Appendix A. Acoustic mismatch transmission at normal incidence

At a perfectly bonded plane interface between two elastic solids, a normally incident wave whose polarisation is an eigenpolarisation of both solids transmits the fraction t = 4Z₁Z₂/(Z₁ + Z₂)² of its energy. Here Z = ρv is the product of the mass density and the sound speed for that polarisation along the interface normal. The fraction is the same from either side, and it holds under the following premises.

A.1 Premises and conventions

Medium 1 fills the half-space x < 0 and medium 2 the half-space x > 0. The unit normal n points from 1 to 2, and x = n·X, where X is the position vector. Time is written τ, so that t is free to denote the transmitted fraction. The indexes i, k, l, m label Cartesian components and are summed when repeated, unless stated otherwise. Tensile stress is positive.

P1. Each medium is a homogeneous, linear, lossless elastic continuum, free of body forces. It has a mass density ρ and a frequency-independent stiffness tensor Cᵢₖₗₘ with the symmetries Cᵢₖₗₘ = Cₖᵢₗₘ = Cₗₘᵢₖ. Its elastic energy is positive for every nonzero strain.

P2. The interface is plane and perfectly bonded: all three components of the displacement are continuous across it. It has no mass of its own, and no external force acts on it.

P3. Incidence is normal: the displacement u depends on position through x alone.

P4. The acoustic tensors of the two media along n, defined in Section A.2, have a common set of three orthogonal eigenvectors. The incident wave is polarised along one of them.

P5. A single wave is incident, from one side. No wave returns from the depth of the other medium.

A.2 Waves along the normal and their impedance

Hooke's law and Newton's second law for the stress σ and the displacement u read

σᵢₖ = Cᵢₖₗₘ ∂uₗ/∂Xₘ,   ρ ∂²uᵢ/∂τ² = ∂σᵢₖ/∂Xₖ.   (A1)

By P3, each derivative ∂/∂Xₘ becomes nₘ ∂/∂x. The traction σᵢₖnₖ is the force per unit area that the material at larger x exerts on the material at smaller x. Both it and the equation of motion are then governed by one matrix, the acoustic tensor Γ:

Γᵢₗ = Cᵢₖₗₘ nₖ nₘ,   σᵢₖnₖ = Γᵢₗ ∂uₗ/∂x,   ρ ∂²uᵢ/∂τ² = Γᵢₗ ∂²uₗ/∂x².   (A2)

The symmetries in P1 make Γ symmetric. For a unit vector e, the number e·Γe is twice the elastic energy density of the nonzero strain (eᵢnₖ + eₖnᵢ)/2, so Γ is positive definite. It therefore has three orthogonal eigenvectors, the eigenpolarisations, with positive eigenvalues M.

Let w = e·u be the displacement along a unit eigenvector e, and s the traction along e. Projecting (A2) on e gives

s = M ∂w/∂x,   ρ ∂²w/∂τ² = M ∂²w/∂x².   (A3)

The three polarisations thus obey separate scalar wave equations. By P4 the same three vectors e serve on both sides, although M and ρ differ. The general solution of (A3) is d'Alembert's,

w = f(τ − x/v) + g(τ + x/v),   v = √(M/ρ),   (A4)

in which f travels toward increasing x and g toward decreasing x. With a prime denoting the derivative of a function with respect to its argument, the particle velocity and the traction are

∂w/∂τ = f′ + g′,   s = −Z(f′ − g′),   (A5)

where

Z = M/v = ρv = √(ρM).   (A6)

The acoustic impedance Z is therefore the magnitude of the ratio of traction to particle velocity in a wave travelling in one direction. Each polarisation has its own Z.

A.3 Interface conditions and amplitudes

The first interface condition is the continuity of w, which is P2. The second follows from the momentum balance of a slab −ε < x < ε that contains the interface:

d/dτ ∫ ρ (∂w/∂τ) dx = s(ε, τ) − s(−ε, τ),   (A7)

with the integral taken across the slab. The interface has no mass, so for bounded accelerations the left side tends to zero with ε. Hence s is continuous at x = 0.

Let the wave be incident from medium 1. By P5, medium 1 contains the incident wave f and a reflected wave g, and medium 2 contains a transmitted wave h:

w₁ = f(τ − x/v₁) + g(τ + x/v₁),   w₂ = h(τ − x/v₂).   (A8)

At x = 0 all three arguments equal τ. Continuity of displacement gives f + g = h. Differentiating this with respect to time, and using (A5) for the continuity of traction, gives

f′ + g′ = h′,   Z₁(f′ − g′) = Z₂h′.   (A9)

Substituting the first equation in the second yields (Z₁ − Z₂)f′ = (Z₁ + Z₂)g′. The sum Z₁ + Z₂ is positive, so the solution is unique: g′ = a f′ and h′ = b f′, with

a = (Z₁ − Z₂)/(Z₁ + Z₂),   b = 1 + a = 2Z₁/(Z₁ + Z₂).   (A10)

The constants of integration amount to a rigid displacement of both media and are set to zero, so g = af and h = bf. Thus a and b are the reflection and transmission coefficients of displacement as well as of particle velocity.

The outgoing waves have the time dependence of the incident wave. In particular, a harmonic wave keeps its frequency. For each of the other two polarisations, (A9) holds with f′ = 0 and gives g′ = h′ = 0. No energy is converted from one polarisation to another.

A.4 Energy flux and the transmitted fraction

The energy per unit volume of the wave is the sum of its kinetic and elastic parts,

E = ½ρ(∂w/∂τ)² + ½M(∂w/∂x)².   (A11)

Differentiating with respect to time and inserting both relations of (A3) gives

∂E/∂τ = (∂s/∂x)(∂w/∂τ) + s ∂²w/∂x∂τ = ∂/∂x (s ∂w/∂τ).

This is a conservation law,

∂E/∂τ + ∂J/∂x = 0,   J = −s ∂w/∂τ,   (A12)

in which J is the energy flux toward increasing x. Inserting (A5),

J = Z(f′ − g′)(f′ + g′) = Zf′² − Zg′².   (A13)

The cross terms cancel, so the incident and reflected waves carry separate fluxes even where they overlap. For a harmonic wave of displacement amplitude A and angular frequency ω, the flux averaged over a period has the magnitude ½Zω²A².

At the interface the incident, reflected and transmitted fluxes have the magnitudes Z₁f′², Z₁a²f′² and Z₂b²f′². They share the factor f′², so their ratios are the same for an average over a period as for the time integral over a pulse of any shape. The reflected fraction is r = a², and the transmitted fraction is t = (Z₂/Z₁)b². With (A10),

t = 4Z₁Z₂/(Z₁ + Z₂)²,   r = (Z₁ − Z₂)²/(Z₁ + Z₂)².   (A14)

Since (Z₁ − Z₂)² + 4Z₁Z₂ = (Z₁ + Z₂)², the fractions obey r + t = 1. Neither depends on frequency or amplitude.

A.5 Incidence from the other side, and dependence on the mismatch

For a wave incident from medium 2, reverse the x axis. The tensor Γ is quadratic in n and does not change, so the calculation is repeated with the labels 1 and 2 exchanged. Marking the new coefficients with an asterisk,

a* = −a,   b* = 2Z₂/(Z₁ + Z₂),   t* = (Z₁/Z₂)(b*)² = 4Z₁Z₂/(Z₁ + Z₂)² = t.   (A15)

For unequal impedances the amplitude coefficients depend on the side of incidence, while the transmitted energy fraction does not.

For incidence from medium 1, (A5) shows that the ratio of transmitted to incident traction is Z₂b/Z₁, which equals b*. Hence t = b·b*, the product of the velocity ratio and the traction ratio. When Z₁ > Z₂ the transmitted displacement exceeds the incident one, but the traction is reduced, and the product stays below one.

In terms of the impedance ratio η = Z₂/Z₁,

t = 4η/(1 + η)²,   dt/dη = 4(1 − η)/(1 + η)³.   (A16)

The fraction rises for η < 1, reaches its maximum t = 1 at η = 1, and falls for η > 1. Two solids with different densities and sound speeds therefore transmit completely if the products ρv agree. As η → 0, the coefficient a tends to 1 and the traction at the interface vanishes, which is the condition of a free surface. As η → ∞, a tends to −1 and the displacement there vanishes, which is the condition of a clamped surface. In both limits t tends to zero.

A.6 From waves to phonons

Multiply the particle-velocity amplitude of each harmonic wave by the √Z of its medium. By (A13), the squared magnitude of the new amplitude measures the flux in the same way on both sides. Call the incoming amplitudes φ₁ and φ₂, and the outgoing amplitudes ψ₁ and ψ₂. Superposing the solutions (A10) and (A15) gives

ψ₁ = aφ₁ + √t φ₂,   ψ₂ = √t φ₁ − aφ₂.   (A17)

The matrix of this transformation is symmetric, and it is orthogonal because a² + t = 1. Since the equations of motion are linear, the annihilation operators of the quantised modes obey the same relation, and orthogonality preserves their commutators. A single incident phonon is therefore transmitted with probability t. It carries the same energy ħω on both sides, so t is also the fraction of phonon energy transmitted.

Now let the phonons arriving from each medium be in equilibrium at that medium's temperature T, with the Bose occupation N(ω, T) = 1/[exp(ħω/k_B T) − 1], where k_B is Boltzmann's constant. Consider one polarisation and zero wave vector parallel to the interface. In a normalisation length L the wave numbers are spaced by 2π/L, so L dω/(2πv) modes in the interval dω travel toward the interface. Each holds the thermal energy ħωN and delivers it at the rate v/L. The speed and the length cancel in the product, and the net power from 1 to 2 in these modes is

dP = (ħω/2π)[t N(ω, T₁) − t* N(ω, T₂)] dω = (ħω/2π) t [N(ω, T₁) − N(ω, T₂)] dω.   (A18)

The equality t* = t thus makes the net power vanish at each frequency when T₁ = T₂.

A.7 A cubic crystal against an isotropic solid

For a cubic crystal referred to its cube axes, the nonzero stiffness components are Cᵢᵢᵢᵢ = C₁₁, Cᵢᵢₗₗ = C₁₂ and Cᵢₗᵢₗ = Cᵢₗₗᵢ = C₄₄, with i ≠ l and no summation. Equation (A2) then gives, again without summation,

Γᵢᵢ = C₄₄ + (C₁₁ − C₄₄)nᵢ²,   Γᵢₗ = (C₁₂ + C₄₄)nᵢnₗ for i ≠ l.   (A19)

An isotropic solid is the special case C₁₁ − C₁₂ = 2C₄₄. Writing M_L = C₁₁ and M_T = C₄₄ for that solid, its acoustic tensor is

Γᵢₗ = M_T δᵢₗ + (M_L − M_T)nᵢnₗ.   (A20)

The normal n is an eigenvector of (A20) with eigenvalue M_L, the longitudinal wave (L). Every vector perpendicular to n is an eigenvector with eigenvalue M_T, a transverse wave (T).

Suppose that n is also an eigenvector of the crystal's tensor. The crystal's other two eigenvectors can then be chosen perpendicular to n, so they are eigenvectors of (A20) too, and P4 is satisfied. This is the case for normals along [100], [110] and [111], as multiplication of (A19) by the following polarisation vectors shows:

n along [100]:
  e along [100], M = C₁₁;
  any e perpendicular to n, M = C₄₄.

n along [110]:
  e along [110], M = (C₁₁ + C₁₂ + 2C₄₄)/2;
  e along [001], M = C₄₄;
  e along [1 −1 0], M = (C₁₁ − C₁₂)/2.

n along [111]:
  e along [111], M = (C₁₁ + 2C₁₂ + 4C₄₄)/3;
  any e perpendicular to n, M = (C₁₁ − C₁₂ + C₄₄)/3.

A.8 Numerical illustration: a copper via against a silicon dioxide liner

The via wall is modelled as a plane that satisfies P1 to P5. Medium 1 is a single copper grain, and medium 2 is an isotropic half-space that represents the oxide liner.

For copper, the compiled room-temperature stiffnesses listed by Blaschke are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The metal is given an assumed density ρ₁ = 9000 kg/m³. The model oxide has an assumed density ρ₂ = 2200 kg/m³ and assumed sound speeds of 6.0 km/s (longitudinal) and 3.8 km/s (transverse). The results rest on these four assumed parameters and are those of the model.

Take a longitudinal wave in a grain whose [111] axis is normal to the wall. Its modulus is M₁ = 238 GPa, and (A4) gives v₁ = 5.14 km/s. By (A6), the impedances are Z₁ = 46.3 MPa s/m and Z₂ = 13.2 MPa s/m, so η = 0.285.

For incidence from the copper, (A10) gives a = 0.556 and b = 1.56. For incidence from the oxide, (A15) gives a* = −0.556 and b* = 0.444. From either side, (A14) gives

t = 0.691,   r = 0.309.

The same steps for all the waves of Section A.7 give the following values, with M₁ in GPa, v₁ in km/s and the impedances in MPa s/m.

Normal   Wave          M₁     v₁     Z₁     Z₂     t
[100]    L             168    4.32   38.9   13.2   0.756
[100]    T (both)      75.7   2.90   26.1   8.36   0.735
[110]    L             220    4.95   44.5   13.2   0.705
[110]    T [001]       75.7   2.90   26.1   8.36   0.735
[110]    T [1 −1 0]    23.6   1.62   14.6   8.36   0.927
[111]    L             238    5.14   46.3   13.2   0.691
[111]    T (both)      40.9   2.13   19.2   8.36   0.845

In every row the wave is slower in the metal than in the model oxide, yet the metal has the larger impedance, because its density is 4.09 times as large. All rows therefore lie on the branch η < 1 of (A16), where a smaller modulus of the metal improves the match to a given oxide wave. The transmitted fraction ranges from 0.691 for the longitudinal wave along [111] to 0.927 for the transverse wave along [110] polarised along [1 −1 0].

A single peak, at η = 1, marks the curve of t against η from (A16), which is symmetric on the logarithmic axis because exchanging the two media leaves t unchanged. The points are the longitudinal and transverse waves of the table, for copper against the model oxide. All lie on the rising flank, between η = 0.285 and η = 0.574.

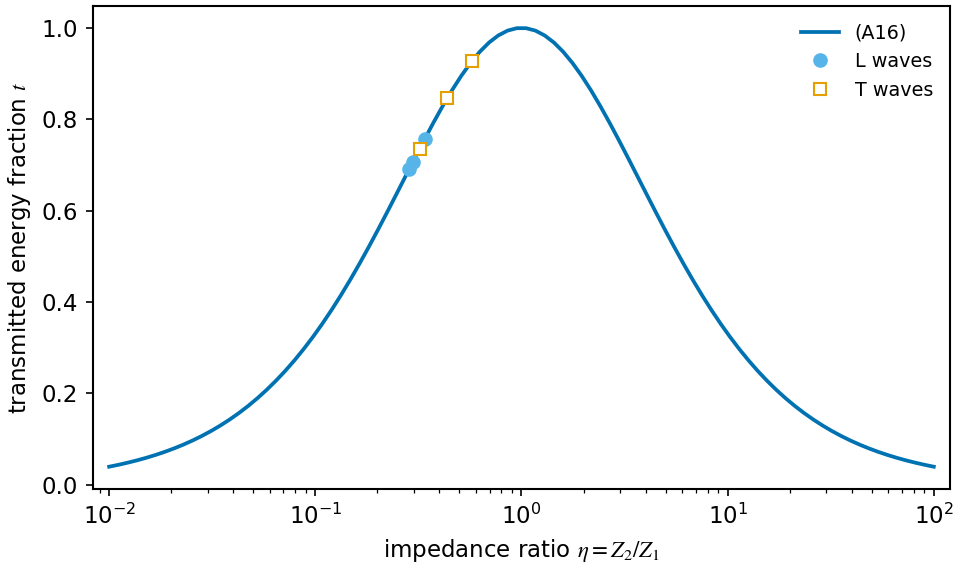

